Line focus on germanium: how does the peak temperature respond?

Question
A stationary diode-laser line focus with aspect ratio a:b = 100:1 heats a thick germanium crystal. What happens to the steady peak temperature rise ΔT if we make one of these changes?

1. Halve b, keeping a and the power P.
2. Double a, keeping b and P.
3. Halve b, keeping a and the peak irradiance.
4. Make the spot circular, keeping P and the product ab.

Model and starting point
The irradiance is I = P/(πab) · exp(−x²/a² − y²/b²), with a ≥ b. A fraction A is absorbed at the surface. The crystal is a solid half-space with constant conductivity k, no other surface heat flow, and zero rise far away.

Inputs: P = 100 W, a = 5 mm, b = 0.050 mm, an assumed A = 0.6, and k = 58 W/(m K) (compiled value, Ioffe Institute, temperature not stated).

The result we need
A surface point source of power Q spreads its heat over hemispheres, so it gives a rise Q/(2πkr) at distance r. I and 1/r are both even and decreasing in |x| and |y|, so the surface rise peaks at the beam centre. Going deeper lengthens every distance and lowers the rise. At the centre,

ΔT = ∬ A I/(2πkr) dx dy.

In polar coordinates the area element r dr dφ cancels the 1/r. The radial integral is √π/(2√g), with g = cos²φ/a² + sin²φ/b². This leaves

ΔT = A P/(4π^(3/2) k) · ∫₀^2π dφ/√(a² sin²φ + b² cos²φ)
   = A P K(m)/(π^(3/2) k a), with m = 1 − b²/a².

Here K(m) = ∫₀^(π/2) dθ/√(1 − m sin²θ). For a = b, K(0) = π/2 and ΔT = A P/(2√π k a).

The unchanged beam has K(m) = 5.99 and ΔT = 223 K.

First, reason
1. Up, by less than a factor of 2. Each absorbed portion of power moves from (x, y) to (x, y/2), so its distance to the centre shrinks by a factor between 1 and 2. For b ≪ a, K(m) ≈ ln(4a/b), which gives a factor of about 1 + ln 2/ln(4a/b) = 1.12.

2. Down, by less than a factor of 2. This is change 1 followed by doubling both widths. The second step doubles every distance and halves ΔT, so the factor is half that of change 1.

3. Down, by the same factor as change 2. Peak irradiance is P/(πab), so halving b now also halves P. The tighter focus recovers part of that loss.

4. Up. Each elliptical contour of I becomes a circle of equal area, which brings heated area closer to the centre. The new radius is √(ab), so the factor is (π/2)√(a/b)/K(m), or about 2.62 with the logarithm.

Then, calculate
Putting the changed values into the full formula gives:

Change 1: ΔT = 248 K, factor 1.12
Change 2: ΔT = 124 K, factor 0.558
Change 3: ΔT = 124 K, factor 0.558
Change 4: ΔT = 584 K, factor 2.62

The temperatures belong to the model with the assumed A. The factors do not depend on A or k, because both cancel in the ratios.

The aspect ratio a/b is varied by changing b, with a = 5 mm, P = 100 W, A = 0.6 and k = 58 W/(m K) held fixed; the second curve shows the circular spot with the same P and ab as each ellipse. For a narrow line focus, ΔT rises by nearly the same amount each time b is halved, because it depends on b only through the logarithm. The circular spot heats up much faster as its area shrinks, so the gap between the two curves widens.

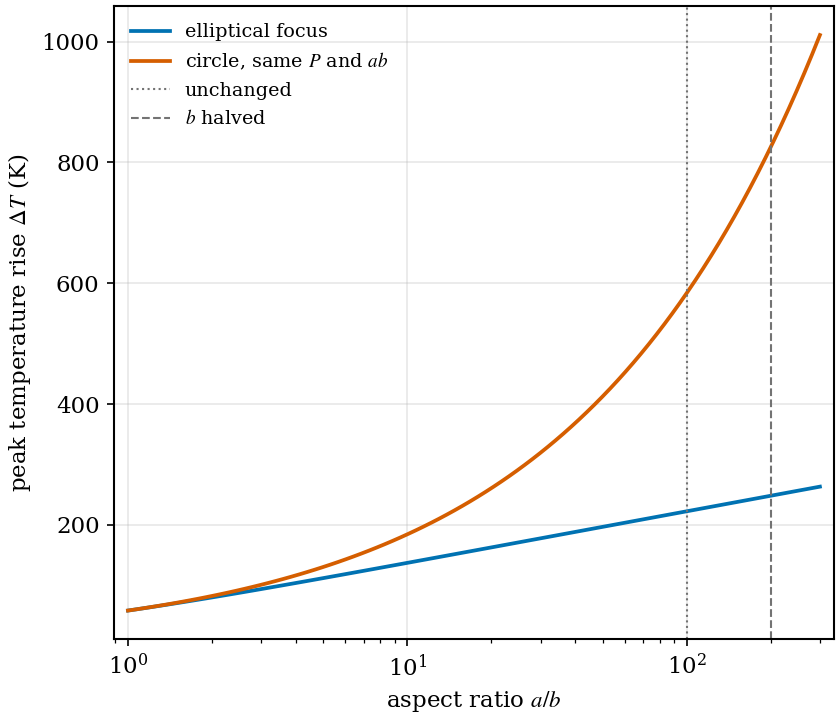

